# Three atoms in a trap: symmetry type from position data

The observables of identical atoms commute with every permutation of their labels. For three atoms this premise admits states of mixed symmetry, and the Messiah–Greenberg criterion states a further premise that removes them. In the problem below you infer the symmetry type of two trapped samples from their readings and then decide, for each, whether a complete set of commuting observables exists. At each **Predict**, write down an answer before reading on.

## 1. The model and the readings

Three model atoms without internal states, each of mass $M$ = 10 amu, move on a line. With positions measured from the trap centre, the Hamiltonian is

$$H=\sum_{j=1}^{3}\left(\frac{p_j^2}{2M}+\frac12M\omega^2x_j^2\right)+\frac g2M\omega^2\sum_{j<k}(x_j-x_k)^2 .$$

The trap frequency $\omega>0$ and the coupling $g>-1/3$ are unknown. Each permutation $\sigma$ acts on square-integrable wave functions $\psi(x_1,x_2,x_3)$ as a unitary operator $P_\sigma$ that permutes the arguments. We adopt three premises.

1. The physical space $\mathcal H_{\rm phys}$ is a closed subspace that every $P_\sigma$ maps into itself. The observables are the self-adjoint operators on it that commute with all $P_\sigma$.
2. The physical space of each sample is one whole symmetry type, out of the three constructed in Section 3. The sample is prepared in a state of lowest energy in that space.
3. The detector returns an unordered triple of positions. Each position carries an independent Gaussian error of mean zero and unknown variance $s^2$, called the blur.

The two samples share $M$, $\omega$ and $g$. Each has its own type and its own blur. From a triple we form

$$X=\frac{x_1+x_2+x_3}{\sqrt3},\qquad \rho^2=x_1^2+x_2^2+x_3^2-X^2 ,$$

neither of which depends on the order of the positions.

All readings are made for this exercise and rounded as data are. The number after ± is a standard error, and the errors of different readings are independent. After the cloud is displaced, the mean of $X$ oscillates at the frequency $F_c$ = 501 ± 2 Hz. After it is squeezed, the mean of $\rho^2$ oscillates at $F_b$ = 1263 ± 5 Hz. Repeated detections of the undisturbed state give these averages:

| Reading | Sample 1 | Sample 2 |
|---|---|---|
| $V$, mean of $X^2$ (µm²) | 1.11 ± 0.02 | 2.68 ± 0.04 |
| $Q$, mean of $\rho^2$ (µm²) | 6.55 ± 0.04 | 6.61 ± 0.07 |
| $Y$, mean of $\rho^4$ (µm⁴) | 55.9 ± 0.7 | 81.3 ± 1.9 |

**Problem.** Find $\omega$, $g$, the two blurs and the two symmetry types, with errors. Which sample has a complete set of commuting observables?

## 2. What a complete set implies

Call a set of commuting observables *complete* if $\mathcal H_{\rm phys}$ has an orthonormal basis of their joint eigenvectors $e_\mu$ and no two of these share the same list of eigenvalues. The *commutant* is the set of bounded operators that commute with every observable, meaning with all its spectral projectors. By premise 1 the commutant contains every $P_\sigma$.

> **Predict.** Suppose a complete set exists, and let $B$ belong to the commutant. What does $B$ do to $e_\mu$?

Since $B$ commutes with each member of the set, it maps each joint eigenspace into itself. That eigenspace is one-dimensional, so $Be_\mu$ is a multiple of $e_\mu$. All operators of the commutant are therefore diagonal in one basis, and they commute with each other: the commutant is abelian. In particular,

$$P_\sigma e_\mu=\chi_\mu(\sigma)\,e_\mu ,$$

where the numbers $\chi_\mu(\sigma)$ multiply as the permutations do.

> **Predict.** Can $e_\mu$ be even under the exchange of atoms 1 and 2 but odd under the exchange of atoms 2 and 3?

It cannot. A transposition $\tau$ squares to the identity, so $\chi_\mu(\tau)=\pm1$. Any other transposition has the form $\sigma\tau\sigma^{-1}$, and

$$\chi_\mu(\sigma\tau\sigma^{-1})=\chi_\mu(\sigma)\,\chi_\mu(\tau)\,\chi_\mu(\sigma)^{-1}=\chi_\mu(\tau).$$

All transpositions thus have the same sign on $e_\mu$. They generate all permutations, so $e_\mu$ lies either in the totally symmetric space $\mathcal H_S$ or in the totally antisymmetric space $\mathcal H_A$. No step used the number of atoms, the Hamiltonian, or premises 2 and 3.

**Messiah–Greenberg criterion.** If, under premise 1, the observables contain a complete commuting set, their commutant is abelian and

$$\mathcal H_{\rm phys}\subseteq\mathcal H_S\oplus\mathcal H_A .$$

The criterion allows both types in one space. For an observable $O$, a symmetric $\psi_S$ and an antisymmetric $\psi_A$, inserting $O=P_\tau^\dagger OP_\tau$ gives

$$\langle\psi_S|O|\psi_A\rangle=-\langle\psi_S|O|\psi_A\rangle=0 .$$

Hence $\psi_S+\psi_A$ and $\psi_S-\psi_A$ have the same expectation values. The additional demand that different rays be distinguishable by some observable leaves a single type, bosons or fermions.

## 3. The type that the criterion removes

Let $T$ exchange atoms 1 and 2, and let $C$ be a cyclic permutation. They generate all six permutations and obey

$$T^2=C^3=1,\qquad TCT=C^{-1}.$$

The eigenvalues of $C$ are $1$, $q=e^{2\pi i/3}$ and $q^*$. The eigenspace with $C=1$ is preserved by $T$ and splits into $\mathcal H_S$, where $T=1$, and $\mathcal H_A$, where $T=-1$.

Let $W$ be the eigenspace with $C=q$. For $w$ in $W$ we have $CTw=TC^{-1}w=q^*Tw$, so $T$ maps $W$ onto the eigenspace with $C=q^*$. The remaining wave functions therefore form the *mixed type*, $\mathcal H_{\rm mix}=W\oplus TW$. On the plane spanned by a unit vector $w$ and its partner $Tw$,

$$C=\begin{pmatrix}q&0\\0&q^*\end{pmatrix},\quad T=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad [C,T]=i\sqrt3\begin{pmatrix}0&1\\-1&0\end{pmatrix}.$$

The commutator is not zero, so a physical space containing this plane has a non-abelian commutant and no complete set. The plane carries an irreducible representation, because the two eigendirections of $C$ are exchanged by $T$.

> **Predict.** Take $\psi=\alpha w+\beta Tw$ with $|\alpha|^2+|\beta|^2=1$. How does the expectation value of an observable depend on $\alpha$ and $\beta$?

An observable $O$ commutes with $C$, so it has no matrix elements between $W$ and $TW$. It also commutes with $T$, so $\langle Tw|O|Tw\rangle=\langle w|O|w\rangle$. Together these give

$$\langle\psi|O|\psi\rangle=\left(|\alpha|^2+|\beta|^2\right)\langle w|O|w\rangle=\langle w|O|w\rangle . \tag{1}$$

Conversely, any self-adjoint operator $O_W$ on $W$ becomes an observable on $\mathcal H_{\rm mix}$ if it acts as $TO_WT$ on $TW$. Thus $\mathcal H_{\rm mix}\cong W\otimes\mathbb C^2$, with observables $O_W\otimes1$ and with the permutations acting on the second factor.

A pure state is then a ray of $W$, and by (1) every unit vector of the plane spanned by $w$ and $Tw$ represents it. This plane is called a *generalised ray*. Its dimension $f_\lambda$ is that of the irreducible representation of the type $\lambda$: $f_{\rm mix}=2$, whereas $f_S=f_A=1$.

## 4. The three types in the trap

Introduce an angle $\varphi$ through

$$x_j=\frac{X}{\sqrt3}+\sqrt{\frac23}\,\rho\cos\left(\varphi-\frac{2\pi j}{3}\right),\qquad j=1,2,3 .$$

With $u=\rho\cos\varphi$ and $v=\rho\sin\varphi$, the map from $(X,u,v)$ to $(x_1,x_2,x_3)$ is orthogonal, and $\sum_{j<k}(x_j-x_k)^2=3\rho^2$. The Hamiltonian separates as $H=H_c+H_r$. Here $H_c$ is an oscillator in $X$ of frequency $\omega$, and $H_r$ is an isotropic oscillator in the $(u,v)$ plane of frequency

$$\Omega=\omega\sqrt{1+3g}.$$

Both have mass $M$. The oscillator spectra in one and two dimensions give

$$E=\hbar\omega\left(N+\tfrac12\right)+\hbar\Omega\,(2n+\ell+1),\qquad N,n,\ell=0,1,2,\dots$$

The angular factors are $e^{im\varphi}$ with $m=\pm\ell$.

Replacing $\varphi$ by $-\varphi$ exchanges $x_1$ and $x_2$, and adding $2\pi/3$ to $\varphi$ permutes the positions cyclically. We take these two operations as $T$ and $C$, so that

$$Te^{im\varphi}=e^{-im\varphi},\qquad Ce^{im\varphi}=q^m e^{im\varphi}.$$

> **Predict.** What is the smallest $\ell$ in each symmetry type?

The condition $C=1$ requires $\ell$ to be a multiple of 3. The cosine is then even under $T$ and the sine is odd, and the sine vanishes identically for $\ell=0$. Every other $\ell$ is of mixed type. Call the smallest value $\nu$.

| Type | Values of $\ell$ | Angular functions | $\nu$ | $f_\lambda$ |
|---|---|---|---|---|
| symmetric | 0, 3, 6, … | $\cos\ell\varphi$ | 0 | 1 |
| mixed | 1, 2, 4, 5, … | $e^{i\ell\varphi}$ and $e^{-i\ell\varphi}$ | 1 | 2 |
| antisymmetric | 3, 6, 9, … | $\sin\ell\varphi$ | 3 | 1 |

The lowest state of a type has $N=n=0$ and $\ell=\nu$. Under premise 2, finding $\nu$ identifies the type.

> **Predict.** The operator $L=-i\,\partial/\partial\varphi$ separates $m=1$ from $m=-1$. Why does it not complete the set of observables in the mixed type?

It fails premise 1, since $TLT=-L$. Its square is an observable, and the commuting set $\{H_c,H_r,L^2\}$ fixes $N$, $n$ and $\ell$. In $\mathcal H_S$ or in $\mathcal H_A$ each allowed triple labels one ray, so the set is complete there. In $\mathcal H_{\rm mix}$ each triple labels a plane, which is a generalised ray.

## 5. From parameters to readings

> **Predict.** Which of the five readings can depend on the type?

The Heisenberg equations of the oscillators are linear. The operator $X(t)$ is a combination of $\cos\omega t$ and $\sin\omega t$, and $u(t)$ and $v(t)$ are combinations of $\cos\Omega t$ and $\sin\Omega t$. Hence $\rho^2=u^2+v^2$ consists of a constant and terms of frequency $2\Omega$. For every type,

$$\omega=2\pi F_c,\qquad \Omega=\pi F_b . \tag{2}$$

The lowest state of a type is

$$\psi\propto e^{-X^2/4a}\,\rho^{\nu}e^{-\rho^2/2b}\,\Theta(\varphi),\qquad a=\frac{\hbar}{2M\omega},\quad b=\frac{\hbar}{M\Omega},$$

where $\Theta$ is the angular function of the table, or any combination of the two in the mixed type. It gives $\langle X^2\rangle=a$ whatever the type. With the area element $\rho\,d\rho\,d\varphi$, the variable $\xi=\rho^2/b$ has the probability density $\xi^\nu e^{-\xi}/\nu!$, so

$$\langle\rho^2\rangle=(\nu+1)\,b,\qquad \langle\rho^4\rangle=(\nu+1)(\nu+2)\,b^2 .$$

The type therefore enters through $Q$ and $Y$.

An orthogonal map turns independent Gaussian errors of equal variance into independent Gaussian errors of the same variance. Each of $X$, $u$ and $v$ thus carries the blur $s^2$, and

$$V=a+s^2,\qquad Q=(\nu+1)\,b+2s^2 . \tag{3}$$

For the fourth moment, write $\boldsymbol\rho=(u,v)$ and let $\boldsymbol\epsilon$ be its error. The recorded value of $\rho^2$ is $\rho^2+2\boldsymbol\rho\cdot\boldsymbol\epsilon+\epsilon^2$. Square this and average over the error. Terms odd in $\boldsymbol\epsilon$ vanish, the terms $(2\boldsymbol\rho\cdot\boldsymbol\epsilon)^2$ and $2\rho^2\epsilon^2$ each give $4s^2\rho^2$, and $\epsilon^4$ gives $8s^4$. Therefore

$$Y=\langle\rho^4\rangle+8s^2\langle\rho^2\rangle+8s^4 . \tag{4}$$

We use (2) and (3) to find the parameters and keep (4) as a test.

## 6. From readings to parameters

The frequencies give the ratio $r=\Omega/\omega=F_b/(2F_c)$ = 1.260 and the coupling

$$g=\frac{r^2-1}{3}.$$

They also fix the two areas, $a$ = 1.009 µm² and $b$ = 1.601 µm².

> **Predict.** The two values of $Q$ agree within their combined error. Does it follow that the samples have the same type?

Setting $s=0$ in (3) would give $\nu=Q/b-1$, which is 3.09 for sample 1 and 3.13 for sample 2. Both would be assigned to the antisymmetric type. But $s=0$ also requires $V=a$, and both readings of $V$ exceed $a$. The centre-of-mass width does not depend on the type, so its excess measures the blur:

$$s^2=V-a .$$

Insert this in the equation for $Q$ and use $2a/b=r$. The result is

$$\nu=\frac{Q-2V}{b}+r-1=\frac{\pi MF_b}{\hbar}\,(Q-2V)+\frac{F_b}{2F_c}-1 . \tag{5}$$

We treat $\nu$ as a real number here, so that its distance from 0, 1 or 3 tests the model. Equation (5) gives 2.97 for sample 1 and 1.04 for sample 2. The agreement of the two values of $Q$ comes from a larger $\nu$ in sample 1 and a larger blur in sample 2.

The two samples lie at almost the same height in the plot of $Q$ against $V$, but sample 1 falls by the line of the antisymmetric type and sample 2 by that of the mixed type. The lines are $Q=(\nu+1)\,b+2(V-a)$, which follows from (3), for $\nu=0$, 1 and 3, with $a$ = 1.009 µm² and $b$ = 1.601 µm² held fixed. The blur vanishes at $V=a$, at the left edge, and increasing it moves a sample up along the line of its own type.

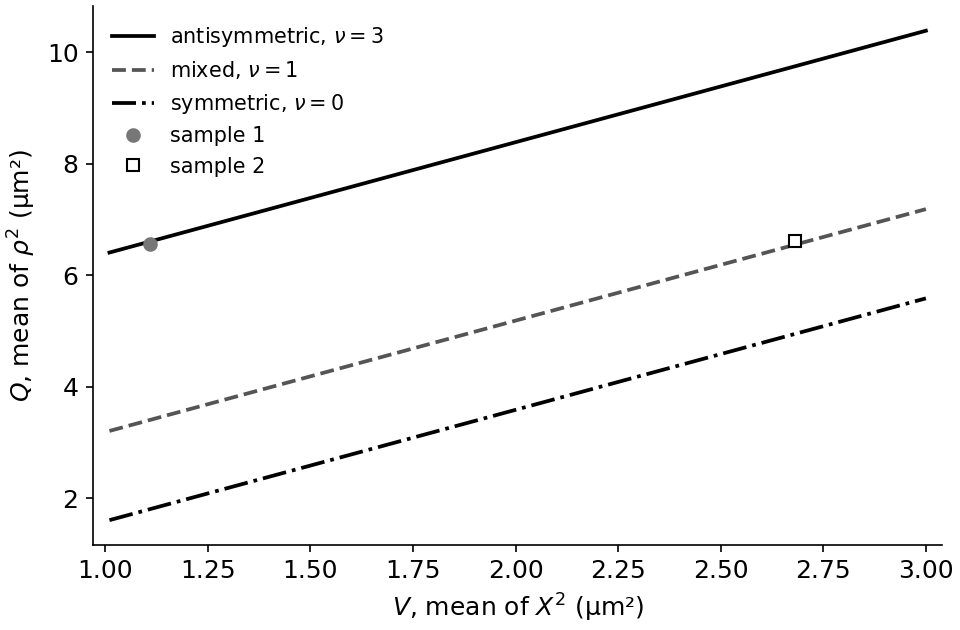

## 7. How the errors carry through

We work to first order in the errors and write $\delta z$ for the standard error of a quantity $z$. For independent readings, $(\delta z)^2$ is the sum of the squares of each partial derivative multiplied by the error of its reading.

From $dr/r=dF_b/F_b-dF_c/F_c$ and $dg=\tfrac23r\,dr$,

$$\delta g=\frac{2r^2}{3}\sqrt{\left(\frac{\delta F_b}{F_b}\right)^2+\left(\frac{\delta F_c}{F_c}\right)^2}.$$

With $\delta\omega=2\pi\,\delta F_c$, the shared parameters are $\omega$ = 3148 ± 13 s⁻¹ and $g$ = 0.196 ± 0.006. Since $a$ is proportional to $1/F_c$, the blur has the error

$$\delta(s^2)=\sqrt{(\delta V)^2+\left(a\,\frac{\delta F_c}{F_c}\right)^2}.$$

> **Predict.** For sample 2 the error of $Q$ is larger than that of $V$. Which of the two contributes more to the error of $\nu$?

The quantities $b$ and $r$ both contain $F_b$, so their errors are not independent. We therefore differentiate the last form of (5), which is written in the readings themselves. There $\nu+1$ is proportional to $F_b$, and

$$d\nu=\frac{dQ}{b}-\frac{2\,dV}{b}+(\nu+1)\frac{dF_b}{F_b}-r\,\frac{dF_c}{F_c}.$$

The four contributions below add in quadrature to give $\delta\nu$.

| Quantity | Sample 1 | Sample 2 |
|---|---|---|
| $\delta Q/b$ | 0.025 | 0.044 |
| $2\,\delta V/b$ | 0.025 | 0.050 |
| $(\nu+1)\,\delta F_b/F_b$ | 0.016 | 0.008 |
| $r\,\delta F_c/F_c$ | 0.005 | 0.005 |
| result for $\nu$ | 2.97 ± 0.04 | 1.04 ± 0.07 |
| result for $s^2$ (µm²) | 0.10 ± 0.02 | 1.67 ± 0.04 |

For sample 2 the largest contribution comes from $V$. Its error counts twice, because the blur is measured in one coordinate and subtracted from two.

Sample 1 lies 0.88 standard errors from $\nu=3$ and 50 from the next closest allowed value, $\nu=1$. Sample 2 lies 0.62 standard errors from $\nu=1$ and 16 from the next closest, $\nu=0$. We assign sample 1 to the antisymmetric type and sample 2 to the mixed type.

## 8. Two tests of the assignment

> **Predict.** Compare (4) with the square of $Q=\langle\rho^2\rangle+2s^2$. Which combination of $Q$ and $Y$ is free of the blur?

The quantity $2Q^2=2\langle\rho^2\rangle^2+8s^2\langle\rho^2\rangle+8s^4$ has the same blur terms as $Y$. Subtracting gives

$$G\equiv\frac{2Q^2-Y}{b^2}=2(\nu+1)^2-(\nu+1)(\nu+2)=\nu(\nu+1).$$

The symmetric, mixed and antisymmetric types predict $G=0$, 2 and 12. Since $b$ is proportional to $1/F_b$,

$$dG=\frac{4Q\,dQ-dY}{b^2}+2G\,\frac{dF_b}{F_b},$$

and the three contributions again add in quadrature. The readings give $G$ = 11.7 ± 0.5 for sample 1 and $G$ = 2.4 ± 1.0 for sample 2. Each lies within one standard error of the value for its assigned type, and sample 2 lies 9.3 standard errors from the antisymmetric value. This test shares $Q$ and $F_b$ with (5), but it makes no use of $V$.

> **Predict.** Suppose the length scale of the detector is wrong, and all recorded lengths must be multiplied by a factor $\zeta$. Could sample 2 then consist of bosons?

Both $V$ and $Q$ are multiplied by $\zeta^2$, so (5) becomes

$$\nu(\zeta)=\zeta^2\,\frac{Q-2V}{b}+r-1 .$$

Near $\zeta=1$ the shift is $d\nu=2(\nu+1-r)\,d\zeta$. A scale error of 1 percent shifts $\nu$ by 0.054 for sample 1 and by 0.016 for sample 2.

For sample 2, $Q-2V$ = 1.25 ± 0.11 µm² is positive. Also $r>1$, a ratio of frequencies that does not involve the length scale. Hence $\nu(\zeta)>r-1>0$ for every $\zeta>0$, and no choice of scale brings these readings to the bosonic value. Reaching the fermionic value $\nu=3$ would take

$$\zeta=\sqrt{\frac{(4-r)\,b}{Q-2V}},$$

which is 1.87.

## 9. What has been inferred

The conclusions hold for the Hamiltonian and the three premises of Section 1, with errors propagated to first order.

Sample 1 consists of fermions. Its lowest state contains the factor

$$\rho^3\sin3\varphi=-\sqrt2\,(x_1-x_2)(x_2-x_3)(x_3-x_1),$$

which changes sign under every transposition. The set $\{H_c,H_r,L^2\}$ is complete on its physical space, and each pure state is an ordinary ray.

Sample 2 is of mixed type. By the Messiah–Greenberg criterion, no set of commuting observables is complete on its physical space. Its state is represented by

$$\psi\propto e^{-X^2/4a}\,\rho\,e^{-\rho^2/2b}\left(\alpha e^{i\varphi}+\beta e^{-i\varphi}\right).$$

> **Predict.** Could smaller errors, or readings of other observables, determine $\alpha$ and $\beta$?

They could not. The two terms are $\alpha w$ and $\beta Tw$ with $w$ in $W$, so by (1) every observable, and every spectral projector of one, has the same expectation value for all normalised pairs $(\alpha,\beta)$. The quantum numbers $N=n=0$ and $\ell=1$ already specify the pure state of sample 2, and that state is a generalised ray of dimension $f_{\rm mix}=2$.